# Marshall sign rule and Lieb–Mattis ordering

**Result.** For a finite, connected, bipartite Heisenberg antiferromagnet, a $\pi$ rotation about $z$ on sublattice $A$ makes every off-diagonal matrix element nonpositive. In each sector of fixed total $S^z$ the lowest state is unique, with amplitudes $(-1)^{n_A}$ times positive numbers. The ground state has total spin $|S_A-S_B|$, and the lowest energy at spin $S$ increases strictly with $S$ from there on.

## 1. Premises and conventions

- The sites form two disjoint, nonempty, finite sets $A$ and $B$. Site $i$ carries a spin $s_i\ge 1/2$.
- Spin operators are dimensionless ($\hbar=1$). Each bond is counted once:
$$H=\sum_{i\in A}\sum_{j\in B}J_{ij}\,\mathbf S_i\cdot\mathbf S_j,\qquad J_{ij}\ge 0 .$$
- The graph whose edges are the pairs with $J_{ij}>0$ is connected.
- Bold symbols are operators. The plain numbers
$$S_A=\sum_{i\in A}s_i,\qquad S_B=\sum_{j\in B}s_j$$
are the largest sublattice spins. Write $S_*=|S_A-S_B|$ and $S_{\max}=S_A+S_B$.
- $E(S)$ is the lowest energy among states of total spin $S$.

Each $\mathbf S_i\cdot\mathbf S_j$ is invariant under a common rotation of all spins. Hence $H$ commutes with every component of $\mathbf S=\sum_i\mathbf S_i$, and so with $\mathbf S^2$ and $S^z$. The eigenvalue $M$ of $S^z$ labels sectors that $H$ does not mix.

**Basis.** Let $m_i$ be the eigenvalue of $S_i^z$, and let $n_i=s_i-m_i$ count the lowering steps from the top state, $n_i=0,1,\dots,2s_i$. A configuration is $c=(n_1,n_2,\dots)$. With the standard phases,
$$S_i^-|n_i\rangle=\sqrt{(n_i+1)(2s_i-n_i)}\,|n_i+1\rangle,$$
$$S_i^+|n_i\rangle=\sqrt{n_i(2s_i-n_i+1)}\,|n_i-1\rangle .$$
All these coefficients are nonnegative. For spin 1/2, $n_i=1$ means down and $n_i=0$ means up.

## 2. The sublattice rotation

Put $n_A(c)=\sum_{i\in A}n_i$ and define
$$U|c\rangle=(-1)^{n_A(c)}|c\rangle .$$
Since $n_A=S_A-\sum_{i\in A}m_i$,
$$U=e^{i\pi S_A}\exp\Big(-i\pi\sum_{i\in A}S_i^z\Big).$$
This is a rotation by $\pi$ about $z$ on $A$, times a constant phase that makes $U$ real. Also $U^2=1$ and $U^\dagger=U$.

For $i\in A$, the operators $S_i^\pm$ change $n_A$ by one, so $US_i^\pm U=-S_i^\pm$. The operators $S_i^z$ and all operators on $B$ are unchanged. Use
$$\mathbf S_i\cdot\mathbf S_j=S_i^zS_j^z+\tfrac12\left(S_i^+S_j^-+S_i^-S_j^+\right).$$
Every bond has exactly one end on $A$, so every transverse term changes sign once:
$$\tilde H=UHU=\sum_{i\in A,\,j\in B}J_{ij}\left[S_i^zS_j^z-\tfrac12\left(S_i^+S_j^-+S_i^-S_j^+\right)\right].$$
The first term is diagonal. The ladder coefficients are nonnegative and $J_{ij}\ge0$, hence
$$\tilde H_{cc'}\le 0\quad\text{for } c\ne c' .$$
A real Hamiltonian with this property is called stoquastic in the chosen basis.

## 3. Every sector is connected

Fixed $M$ means fixed $\sum_i n_i$. A transverse term on an edge moves one unit of $n$ from one end to the other. Its matrix element is nonzero whenever the donor has $n>0$ and the receiver has $n<2s$.

**Claim.** If $n_a>0$ and $n_b<2s_b$, one unit can be moved from $a$ to $b$ with no other net change.

Take a path $a=p_0,p_1,\dots,p_k=b$ without repeated sites, and use induction on $k$.

1. For $k=1$, one edge move does it.
2. For $k>1$ and $p_1$ not full, move a unit from $a$ to $p_1$. Now $p_1$ has a unit to give, and the induction hypothesis moves it from $p_1$ to $b$.
3. For $k>1$ and $p_1$ full, first move a unit from $p_1$ to $b$ by the induction hypothesis. This leaves room on $p_1$, so then move a unit from $a$ to $p_1$.

In both cases $p_1$ ends with its original value. This proves the claim.

Let $c\ne c'$ belong to the same sector. Since their sums agree, some site $a$ has $n_a>n'_a$ and another site $b$ has $n_b<n'_b$. Moving a unit from $a$ to $b$ reduces $\sum_i|n_i-n'_i|$ by 2. Repetition reaches $c'$. Thus a chain of nonzero off-diagonal elements of $\tilde H$ links any two configurations of a sector.

## 4. Positive, unique lowest state in each sector

Let $e_M$ be the lowest energy in sector $M$, and let $\psi$ be a real normalised eigenvector of $\tilde H$ with this energy. A real one exists because $\tilde H$ is real and symmetric.

**Step 1: absolute values.** Let $|\psi|$ have components $|\psi_c|$. Since $|\psi_c||\psi_{c'}|\ge\psi_c\psi_{c'}$ and the off-diagonal elements are nonpositive,
$$\sum_{c,c'}|\psi_c|\tilde H_{cc'}|\psi_{c'}|\le\sum_{c,c'}\psi_c\tilde H_{cc'}\psi_{c'}=e_M .$$
The norm is unchanged. By the variational principle $|\psi|$ is also a lowest eigenvector.

**Step 2: no zeros.** Suppose $|\psi_c|=0$. The eigenvalue equation at $c$ becomes
$$0=\sum_{c'\ne c}\tilde H_{cc'}|\psi_{c'}| .$$
No term is positive, so each vanishes. Therefore $|\psi_{c'}|=0$ wherever $\tilde H_{cc'}\ne0$. By section 3 the zero spreads over the whole sector, which contradicts normalisation. Hence every $|\psi_c|>0$.

**Step 3: uniqueness.** Steps 1 and 2 apply to every real lowest eigenvector. If two were linearly independent, some nonzero real combination would vanish at a chosen $c$, against step 2. The lowest level is therefore nondegenerate within the sector. A complex eigenvector adds nothing, because its real and imaginary parts are eigenvectors too.

By step 1 the unique vector can be chosen as $\tilde\psi_c>0$ for all $c$. Undoing the rotation gives the **Marshall sign rule**:
$$|\psi_M\rangle=\sum_{c\in M}(-1)^{n_A(c)}\,\tilde\psi_c\,|c\rangle,\qquad \tilde\psi_c>0 .$$
For spin 1/2, $n_A$ is the number of down spins on $A$. The rule fixes relative signs within one sector; the phase of each sector's state remains free.

## 5. A reference model with known spin

To find the total spin of $|\psi_M\rangle$, take the same sites with equal couplings $J_0>0$ between all pairs from $A$ and $B$:
$$H_{\rm ref}=J_0\,\mathbf S_A\cdot\mathbf S_B,\qquad \mathbf S_A=\sum_{i\in A}\mathbf S_i,\quad \mathbf S_B=\sum_{j\in B}\mathbf S_j .$$
It satisfies all premises, so sections 2–4 apply to it with the same $U$.

Let $a$, $b$ and $S$ be the quantum numbers of $\mathbf S_A^2$, $\mathbf S_B^2$ and $\mathbf S^2$. Squaring $\mathbf S=\mathbf S_A+\mathbf S_B$ gives
$$E_{\rm ref}=\frac{J_0}{2}\,f,\qquad f=S(S+1)-a(a+1)-b(b+1).$$
The constraints are $a\le S_A$, $b\le S_B$, $|a-b|\le S\le a+b$ and $S\ge|M|$. Now minimise $f$ at fixed $M$.

**Case $|M|\ge S_*$.** Each term of $f$ is bounded separately:
$$f\ge|M|(|M|+1)-S_A(S_A+1)-S_B(S_B+1).$$
Equality holds at $a=S_A$, $b=S_B$, $S=|M|$. These values are allowed because $S_*\le|M|\le S_{\max}$.

**Case $|M|<S_*$.** Insert $S\ge|a-b|$ and use $|a-b|-a-b=-2\min(a,b)$:
$$f\ge|a-b|(|a-b|+1)-a(a+1)-b(b+1)=-2ab-2\min(a,b).$$
Since $ab\le S_AS_B$ and $\min(a,b)\le\min(S_A,S_B)$,
$$f\ge-2S_AS_B-2\min(S_A,S_B).$$
Equality holds at $a=S_A$, $b=S_B$, $S=S_*$. This multiplet has a member in sector $M$ because $|M|<S_*$.

In both cases the minimum is reached by a state of total spin
$$T(M)=\max(|M|,S_*).$$
By section 4 the lowest state of the sector is unique, so it is this state. Call it $|\phi_M\rangle$.

## 6. Transfer to the original Hamiltonian

$H$ commutes with $\mathbf S^2$, and $\mathbf S^2$ preserves $M$. Since $|\psi_M\rangle$ is nondegenerate in its sector, it is an eigenstate of $\mathbf S^2$.

Both $|\psi_M\rangle$ and $|\phi_M\rangle$ obey the sign rule with the same factor $(-1)^{n_A}$. The factors cancel in the overlap:
$$\langle\phi_M|\psi_M\rangle=\sum_{c\in M}\tilde\phi_c\,\tilde\psi_c>0 .$$
Eigenstates of the Hermitian operator $\mathbf S^2$ with different eigenvalues are orthogonal. Hence $|\psi_M\rangle$ has the spin of $|\phi_M\rangle$, and
$$e_M=E\big(\max(|M|,S_*)\big).$$

## 7. Lieb–Mattis ordering

**Upward from $S_*$.** Let $S_*\le S<S_{\max}$, with $S$ in unit steps from $S_*$. In sector $M=S$ the unique lowest state has spin $S$ and energy $E(S)$. Every multiplet of spin $S+1$ also has a member in this sector. That member is orthogonal to the unique lowest state, so its energy is higher:
$$E(S+1)>E(S)\qquad\text{for } S_*\le S<S_{\max}.$$

**Below $S_*$.** If a level of spin $S<S_*$ exists, it has a member in sector $M=S$. There the unique lowest state has spin $S_*$. Hence
$$E(S)>E(S_*)\qquad\text{for } S<S_* .$$
The argument compares each such level with $E(S_*)$ and gives no order among these levels.

**Ground state.** Together these inequalities give total spin $S_*=|S_A-S_B|$. The ground level has one state in each sector with $|M|\le S_*$, so its degeneracy is $2S_*+1$. For $S_A=S_B$ the ground state is a nondegenerate singlet.

## 8. Consequence for Monte Carlo

Work in one sector and choose a number $\Lambda\ge\max_c\tilde H_{cc}$. Then $G=\Lambda-\tilde H$ has nonnegative elements, and for imaginary time $\tau>0$ (in inverse energy)
$$e^{-\tau\tilde H}=e^{-\tau\Lambda}\sum_{k=0}^{\infty}\frac{\tau^k}{k!}\,G^k .$$
Every path $c_0,c_1,\dots,c_k$ enters with a product of nonnegative factors. The weights can be sampled as probabilities, without a sign problem.

For a trace the rotation is not even needed. Each off-diagonal move changes $n_A$ by $\pm1$, so a closed path contains an even number of them. The factors $-1$ between the original and rotated elements then cancel in pairs.

For projection, take vectors $\Phi$ and $\chi$ with positive components in the rotated basis. Both overlap with $\tilde\psi$. Expanding in eigenvectors of $\tilde H$, every term above $e_M$ decays relative to the lowest one, so
$$\lim_{\tau\to\infty}\frac{\langle\Phi|\tilde H e^{-\tau\tilde H}|\chi\rangle}{\langle\Phi|e^{-\tau\tilde H}|\chi\rangle}=e_M .$$
The denominator is a sum of nonnegative path weights. Section 6 identifies the limit: for $M=S\ge S_*$ it is $E(S)$. The spacing $E(S+1)-E(S)$ is thus a difference of two sector energies, each projected without a sign problem.

## 9. Numerical illustration: a square-lattice patch

Take a spin-1/2 square-lattice model of a La$_2$CuO$_4$ plane with an assumed nearest-neighbour exchange $J=$ 130 meV. Cut out one site and its four nearest neighbours, with open boundaries. The energies below belong to this model patch, not to the material.

**Predicted spin.** The centre forms $A$ and the four neighbours form $B$. Thus $S_A=1/2$, $S_B=2$, and the ground state must have $S_*=3/2$.

**Energies.** The four bonds sum to $H=J\,\mathbf S_A\cdot\mathbf S_B$, so
$$E(S,b)=\frac J2\left[S(S+1)-\frac34-b(b+1)\right],\qquad b=0,1,2 .$$
At fixed $S$ the lowest energy belongs to the largest $b$ that can combine with spin 1/2 to give $S$:

| $S$ | $b$ | $E(S)$ | $E(S)$ in meV |
|---|---|---|---|
| 1/2 | 1 | $-J$ | −130 |
| 3/2 | 2 | $-3J/2$ | −195 |
| 5/2 | 2 | $+J$ | 130 |

The lowest level has $S=3/2$, as predicted. The level $S=5/2$ lies 325 meV above it. The level $S=1/2$, below $S_*$ in spin, lies 65 meV above it in energy.

The lowest energy $E(S)$ at each total spin is plotted for the same patch with one of its four bonds changed from $J$ to $J'$, while the other three stay at $J=$ 130 meV; the table is the case $J'/J=1$. For $J'>0$ the level $S=3/2$ lies lowest throughout, as the theorem requires. It meets the level $S=1/2$ at $J'=0$, where the graph is no longer connected, and for $J'<0$, outside the premises, $S=1/2$ lies lowest.

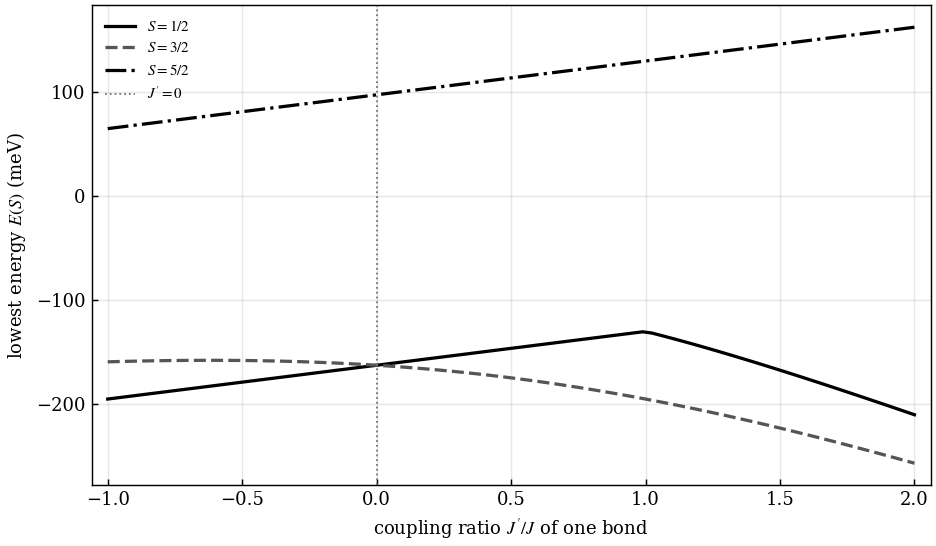

**Signs.** In sector $M=3/2$ one spin is down. Order the configurations as centre down, then each neighbour down.

- Centre down: four antiparallel bonds give the diagonal element $-J$.
- One neighbour down: three parallel bonds and one antiparallel bond give $J/2$.
- Exchange of the down spin between centre and neighbour gives the off-diagonal element $J/2$.

The vector $(-4,1,1,1,1)/\sqrt{20}$ solves the eigenvalue problem at $-3J/2$. Without the normalisation, the two kinds of row read
$$(-J)(-4)+4\cdot\frac J2=6J=-\frac{3J}{2}(-4),$$
$$\frac J2(-4)+\frac J2=-\frac{3J}{2}.$$
The amplitude is negative exactly where the one spin on $A$ is down. Multiplication by $(-1)^{n_A}$ gives $(4,1,1,1,1)/\sqrt{20}$, with all components positive, as the Marshall rule requires.